Diffuse Gaussian exponents for a model 3s Rydberg state of H₂O

PROBLEM

A Gaussian basis is to be prepared for a plasma calculation in which the process gas H₂O is excited to its 3s Rydberg state. In this state one electron moves outside a singly charged molecular core. The basis must describe the binding of that electron and its response to a static electric field. A diffuse function here means a Gaussian whose exponent is smaller than that of the starting basis.

Conventions. Formulas are written in Hartree atomic units. Lengths are in bohr, a₀ = 0.0529 nm, and energies in hartree, Eₕ = 27.21 eV. Decay constants are then in a₀⁻¹ and Gaussian exponents in a₀⁻². The polarisability P is defined by the energy shift −½PF² in a weak field F and is quoted as a volume, in a₀³; the SI polarisability is 4πε₀ times this volume. An orbital is written ψ = u(r)Y/r, where Y is a normalised spherical harmonic and ∫u² dr = 1. Radial integrals run from 0 to ∞, and ⟨…⟩ denotes an average.

Model. The electron is nonrelativistic. The core has charge Z and is taken to be fixed, spherical and unpolarisable. The radial Hamiltonians for s and p waves are assumed to be

Hₛ = −½ d²/dr² − Z/r + ν(ν − 1)/(2r²),
Hₚ = −½ d²/dr² − Z/r + ν(ν + 1)/(2r²),   (1)

with ν ≥ 1 and with the solutions that are regular at the origin. The parameter ν is adjusted so that the lowest s level lies at −I, where I is the binding energy. For ν = 1 these are the Hamiltonians of a hydrogen-like atom. For ν > 1 the added repulsion stands in for the core electrons, and the 3s orbital is represented by the lowest, nodeless s solution. Using the same ν in both channels is part of the model.

Data.

• Core charge: Z = 1.
• Assumed binding energy of the 3s electron: I = 5.0 eV.
• Assumed starting basis: one s and one p Gaussian, each with exponent αᵥ = 0.30 a₀⁻².
• Assumed ratio of successive exponents when diffuse functions are added: b = 3.
• For comparison, a model anion with an assumed detachment energy Iₐ = 0.50 eV. Its extra electron is in an s state, bound to a neutral core by an attraction of zero range.

All numerical results for the Rydberg state and the anion belong to these models.

Tasks.

(a) Find the tail of the 3s orbital and show how the best Gaussian exponents scale with I.
(b) Find the single s Gaussian of lowest energy and compare its exponent with the hydrogenic value.
(c) Find how many diffuse s functions take the basis past that exponent, and compute the energy as they are added.
(d) Find the exponent scale of the anion.
(e) Find the polarisability given by one p Slater function, compare it with the full first-order solution, and convert the Slater function into a p Gaussian.

SOLUTION

Two standard integrals are used, valid for n > −1 and positive c and p:

∫rⁿ exp(−cr) dr = Γ(n + 1)/c^(n+1),
∫rⁿ exp(−pr²) dr = Γ((n + 1)/2)/[2p^((n+1)/2)].   (2)

Here Γ is the gamma function, with Γ(x + 1) = xΓ(x).

(a) The tail and the scaling law

The radial equation Hₛu = −Iu can be rearranged as

u″/u = 2I − 2Z/r + ν(ν − 1)/r².

Differentiating the trial function u = r^ν exp(−ζr) twice gives

u″/u = ζ² − 2νζ/r + ν(ν − 1)/r².

The two expressions agree at every r if

ζ² = 2I,   ν = Z/ζ.   (3)

The binding energy therefore fixes the exponential decay, and the core charge then fixes the power of r in front of it. The function has no node, so it is the lowest s state. Normalised with (2), it is

u₀ = [(2ζ)^(2ν+1)/Γ(2ν + 1)]^(1/2) r^ν exp(−ζr).   (4)

The same integral gives the moments

⟨r²⟩ = (2ν + 1)(2ν + 2)/(4ζ²),   ⟨r³⟩ = ⟨r²⟩(2ν + 3)/(2ζ).   (5)

With I = 5.0 eV = 0.184 Eₕ, the decay constant is ζ = 0.606 a₀⁻¹. In SI form, ζ = √(2mₑI)/ħ = 11.5 nm⁻¹, where mₑ is the electron mass. Equation (3) gives ν = 1.65, and (5) gives a root-mean-square radius of 3.94 a₀, or 0.208 nm.

Now measure distance in units of the decay length, ρ = ζr. Since Z = νζ, the s Hamiltonian becomes

Hₛ = ζ² [−½ d²/dρ² − ν/ρ + ν(ν − 1)/(2ρ²)],   (6)

and Hₚ scales in the same way. The bracket contains no parameter other than ν. A Gaussian exp(−αr²) becomes exp(−cρ²), with c = α/ζ². Minimising the energy over any fixed number of Gaussians is thus a problem for the numbers c, in which ζ² is an overall factor. Each optimal exponent has the form

α = c(ν)ζ² = 2c(ν)I.   (7)

At fixed ν, the exponents are proportional to the binding energy. Halving I stretches the orbital by √2 and halves every exponent.

(b) The best single Gaussian

The logarithmic slope of a Gaussian, −2αr, grows in magnitude without limit, whereas that of the orbital u₀/r tends to −ζ. The two cannot agree at all large r, so a criterion is needed to fix c(ν). We first use the variational principle: a trial function gives an energy at or above −I, and the best exponent is the one that gives the lowest energy.

Part (c) needs matrix elements between different Gaussians, so take two normalised s functions (2α/π)^(3/4) exp(−αr²) with exponents α and α′. Their product is a Gaussian with exponent p = α + α′. By (2), their overlap is

S = [2√(αα′)/p]^(3/2).   (8)

Averages over the product, with the volume element r² dr, are

⟨r²⟩ = 3/(2p),   ⟨1/r⟩ = 2√(p/π),   ⟨1/r²⟩ = 2p.

The kinetic energy element is half the integral of the product of the two gradients. Each gradient brings down a factor −2αr or −2α′r, so this element is 2αα′⟨r²⟩S = 3αα′S/p. Adding the two potential terms of Hₛ gives

H = S [3αα′/p − 2Z√(p/π) + ν(ν − 1)p].   (9)

For a single Gaussian, α′ = α, p = 2α and S = 1. The energy is

E(α) = Aα/2 − 2Z√(2α/π),   A = 3 + 4ν(ν − 1).   (10)

The first term is the cost of confining the electron and pressing it against the core. The second is the gain from the Coulomb attraction. As a function of √α, (10) is an upward parabola, with its minimum at √α = 2Z√(2/π)/A. Using Z = νζ,

α* = 8Z²/(πA²) = [8ν²/(πA²)] ζ²,
E(α*) = −4Z²/(πA) = −[8ν²/(πA)] I.   (11)

This has the form (7), with c(ν) = 8ν²/(πA²). In the hydrogenic case ν = 1 and A = 3, so

α* = 8ζ²/(9π) = 16I/(9π).   (12)

The hydrogenic coefficient is c(1) = 0.283, and the Gaussian recovers the fraction 8/(3π) of the binding energy, or 84.9 %.

For the Rydberg model, A = 7.29 and c(ν) = 0.131. Hence

α* = 0.131 × 0.367 a₀⁻² = 0.0480 a₀⁻² = 17.1 nm⁻².

Its energy is −4.76 eV, which is 95.1 % of the model's binding energy.

Inserting the same I into the hydrogenic formula (12) would give 0.104 a₀⁻², larger by a factor of 2.17. By (10), that exponent gives an energy of −3.69 eV. The difference comes from the factor r^ν in (4): at equal ζ, equation (5) shows that a larger ν puts the electron farther out.

The energy (10) of a single Gaussian is plotted against its exponent for the Rydberg model (Z = 1, ν = 1.65) and for a hydrogenic atom (ν = 1, Z = ζ) with the same binding energy, I = 5.0 eV. Both curves stay above the exact level −I, but the Rydberg minimum lies closer to it and at a smaller exponent. Beyond α* the Rydberg energy rises and turns positive at α = 0.192 a₀⁻², short of the starting exponent αᵥ = 0.30 a₀⁻².

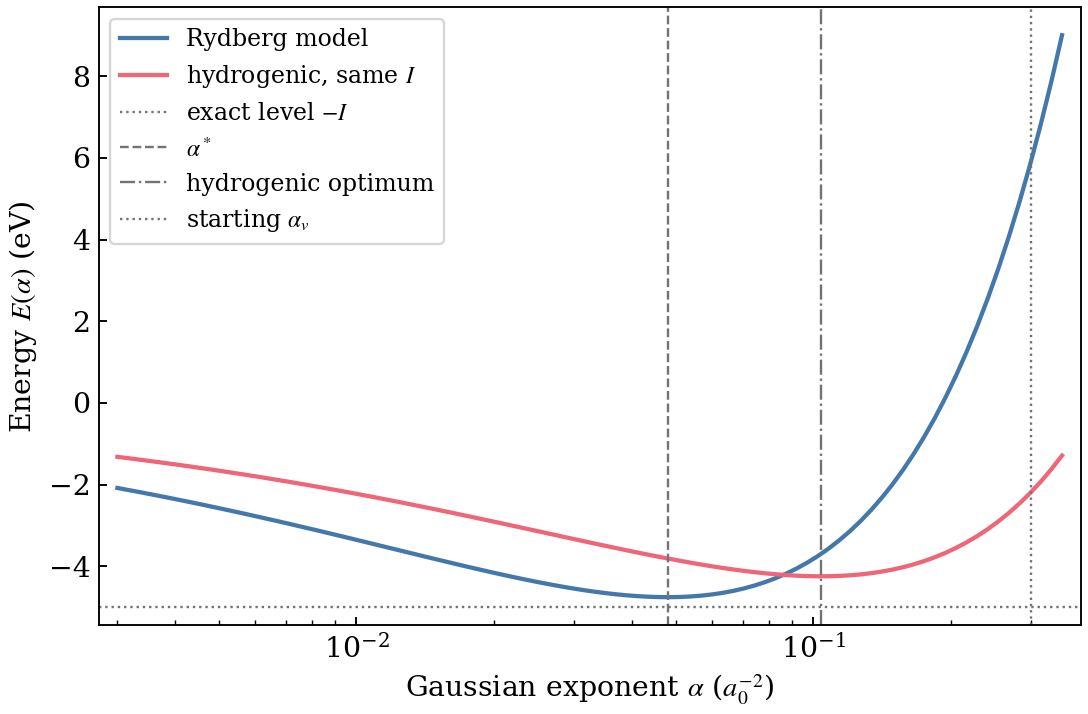

The condition of fixed ν in (7) matters when the core charge is held fixed, because ν = Z/√(2I) then changes with I. For Z = 1 and I → 0, A approaches 4ν², and (11) gives α*/I² → 2/π. In this limit the best exponent falls as the square of the binding energy.

(c) A ladder of diffuse functions

Add N diffuse s functions to the starting one, with exponents in geometric progression:

αₖ = αᵥ/bᵏ,   k = 0, 1, …, N.

The smallest exponent lies below α* when N > ln(αᵥ/α*)/ln b. The first whole number that satisfies this is

N = floor[ln(αᵥ/α*)/ln b] + 1,   (13)

where floor rounds down. With the data given, ln(αᵥ/α*)/ln b = 1.67, so N = 2. By (7), dividing I by b at fixed ν divides α* by b and calls for one more function.

To find the energy, build the matrices H and S from (9) and (8) for all pairs of exponents. The lowest root E of det(H − ES) = 0 is the variational energy in that basis. Its error is E + I.

N | smallest exponent (a₀⁻²) | E (eV) | E + I (eV)
0 | 0.30 | 5.956 | 11.0
1 | 0.100 | -4.255 | 0.745
2 | 0.0333 | -4.833 | 0.167
3 | 0.0111 | -4.838 | 0.162

The starting function gives a positive energy, so it fails to bind the electron. The first diffuse function binds it. The second takes the ladder past α* and lowers the energy by a further 0.578 eV. The third lowers it by the smaller amount of 0.00438 eV.

(d) The anion

The extra electron of the anion sees a neutral core. For r > 0 its radial equation is u″ = 2Iₐu, whose decaying solution is exp(−ζr) with ζ² = 2Iₐ. This is the function (4) with ν = 0, and the moments (5) hold with that value.

The zero-range attraction is not contained in (1), so the energy formula (11) does not apply. We use a second criterion that needs nothing beyond the orbital: the Gaussian is to have the same mean square radius. A normalised s Gaussian has ⟨r²⟩ = 3/(4α). Equating this to (5) gives the radius-matched exponent

αᵣ = 3ζ²/[(2ν + 1)(2ν + 2)].   (14)

This again has the form (7). For ν = 1 it gives ζ²/4, to be compared with 0.283 ζ² from the energy criterion. For the Rydberg model it gives 0.0484 a₀⁻², to be compared with α* = 0.0480 a₀⁻². For the anion it gives

αᵣ = 3ζ²/2 = 3Iₐ.   (15)

All anions of this model share ν = 0, so their exponents are directly proportional to their detachment energies.

With Iₐ = 0.50 eV = 0.0184 Eₕ, the decay constant is ζ = 0.192 a₀⁻¹ and the root-mean-square radius is 3.69 a₀. The exponent is

αᵣ = 0.0551 a₀⁻² = 19.7 nm⁻².

The anion is more weakly bound than the Rydberg electron, yet its exponent is the larger of the two. Its coefficient in (14) is 3/2, against 0.132 for the Rydberg state, and this outweighs the ratio of the binding energies. Transferring an exponent between a neutral and a charged core therefore requires ν as well as I.

(e) The polarisability

One p Slater function. A field F along z adds the term Fz to the electron's Hamiltonian. Acting on the s orbital ψ₀, this term produces a p wave, so the response needs p functions. The lowest p solution of (1) is r^(ν+1) exp[−Zr/(ν + 1)], with energy −Z²/[2(ν + 1)²]. This lies above −I = −Z²/(2ν²), so the operator Hₚ + I is positive.

Mix a normalised p function χ, with radial part u₁, into ψ₀ with a small amplitude t. To second order in t and F, the energy changes by

t²Δ + 2tFd,   with Δ = ∫u₁(Hₚ + I)u₁ dr and d = ⟨χ|z|ψ₀⟩.

The minimum lies at t = −Fd/Δ and equals −F²d²/Δ. The angular integral in d is 1/√3, so d = M/√3 with M = ∫u₁ r u₀ dr. Comparison with −½PF² gives

P = 2M²/(3Δ).   (16)

Because Hₚ + I is positive, the Hylleraas variational principle applies: (16) is a lower bound to the polarisability of the model. The best p function is the one that maximises it.

Choose a Slater function with one more power of r than u₀ and with its decay constant scaled by a factor σ:

u₁ = [(2σζ)^(2ν+3)/Γ(2ν + 3)]^(1/2) r^(ν+1) exp(−σζr).

The first integral in (2) gives

M² = [(2ν + 1)(ν + 1)/(2ζ²)] [4σ/(1 + σ)²]^(2ν+3).

For this function the kinetic term and the 1/r² term of Hₚ together average to σ²ζ²/2, and ⟨1/r⟩ = σζ/(ν + 1). With Z = νζ and I = ζ²/2,

Δ = (ζ²/2)(σ² − 2κσ + 1),   κ = ν/(ν + 1).

Substitution in (16) gives

P(σ) = [2(2ν + 1)(ν + 1)/(3ζ⁴)] [4σ/(1 + σ)²]^(2ν+3)/(σ² − 2κσ + 1).   (17)

The factor 4σ/(1 + σ)² peaks at σ = 1, while the denominator is smallest at σ = κ. Thus P rises for σ < κ and falls for σ > 1, and its maximum lies between these values. Setting the derivative of ln P to zero gives

(2ν + 3)(1 − σ)(σ² − 2κσ + 1) = 2σ(1 + σ)(σ − κ).   (18)

The best p function has σ < 1, so it decays more slowly than the orbital that it polarises.

For the hydrogen atom, ν = 1 and ζ = 1 a₀⁻¹, and (17) reduces to

P(σ) = 2¹² σ⁵/[(1 + σ)¹⁰(σ² − σ + 1)] a₀³.   (19)

This equals 4 a₀³ at σ = 1. Condition (18) becomes 7σ³ − 9σ² + 9σ − 5 = 0, with the root σ = 0.797, where P = 4.475 a₀³.

For the Rydberg model, σ = 1 gives P = 74.5 a₀³. The root of (18) is σ = 0.839, where P = 81.3 a₀³.

The full first-order solution. Without restriction to a single function, the first-order change of the orbital is a p wave with radial part −Fw/√3, where

(Hₚ + I)w = r u₀,   P = (2/3)∫u₀ r w dr.

Write w = f(ρ)u₀/ζ³. Since Hₚ = Hₛ + ν/r² and (Hₛ + I)u₀ = 0, the equation for f is

−½f″ − (ν/ρ − 1)f′ + νf/ρ² = ρ,

where primes now denote derivatives with respect to ρ. The left side turns ρ into 1, and it turns ρ² into 2ρ − (ν + 1). The solution is therefore

f = ½ρ² + ½(ν + 1)ρ.

Then P = [⟨ρ³⟩ + (ν + 1)⟨ρ²⟩]/(3ζ⁴), and the moments (5) give

P = (2ν + 1)(ν + 1)(4ν + 5)/(12ζ⁴).   (20)

At fixed ν, the polarisability grows as 1/I² when the binding weakens. The ρ² term in f shifts the response outward relative to the Slater function with σ = 1. Lowering σ supplies a term of the same kind, because exp(−σρ) = exp(−ρ)[1 + (1 − σ)ρ + …].

For hydrogen, (20) gives 9/2 a₀³. One Slater function recovers 8/9 of this at σ = 1 and 99.5 % at the best σ. For the Rydberg model, (20) gives

P = 81.5 a₀³ = 12.1 Å³.

One Slater function recovers 91.4 % of this at σ = 1 and 99.7 % at the best σ.

The p Gaussian. A p Gaussian with exponent β has the normalised radial part

g = [8(2β)^(5/2)/(3√π)]^(1/2) r² exp(−βr²),

with ⟨r²⟩ = 5/(4β). The Slater function u₁ has ⟨r²⟩ = (2ν + 3)(2ν + 4)/(4σ²ζ²). Matching the two radii, as in part (d), gives

β = 5σ²ζ²/[(2ν + 3)(2ν + 4)].   (21)

By (18), the best σ is fixed by ν. The polarising exponent is therefore also proportional to I at fixed ν. For the Rydberg model,

β = 0.0766 × 0.367 a₀⁻² = 0.0281 a₀⁻² = 10.0 nm⁻².

To test this exponent, use g in place of u₁ in (16). The second integral in (2) gives ½∫(dg/dr)² dr = 7β/6, ⟨1/r²⟩ = 4β/3 and ⟨1/r⟩ = (4/3)√(2β/π). Hence

Δ = 7β/6 + (2/3)ν(ν + 1)β − (4/3)Z√(2β/π) + I.   (22)

For the matched exponent, Δ = 0.120 Eₕ, and numerical integration gives M = ∫g r u₀ dr = 3.76 a₀. The polarisability is then 78.6 a₀³, or 96.4 % of the full value (20). The starting p function, with β = αᵥ, has Δ = 0.825 Eₕ and M = 1.64 a₀. It gives 2.16 a₀³, or 2.65 %.

The matched p exponent is smaller than the best s exponent α*. With β in place of α* in (13), the p ladder passes it after 3 added functions.

RESULT

For one electron in the potential (1), with a fixed, spherical, unpolarisable core and a static field treated to second order, the exponents scale as ζ² = 2I at fixed ν. For the model 3s state of H₂O with the assumed I = 5.0 eV, the best s exponent is 0.0480 a₀⁻² and the radius-matched p exponent is 0.0281 a₀⁻². That single p Gaussian gives 78.6 a₀³ of the model's polarisability of 81.5 a₀³. For the zero-range anion with the assumed Iₐ = 0.50 eV, the radius-matched s exponent is 3Iₐ in atomic units, or 0.0551 a₀⁻².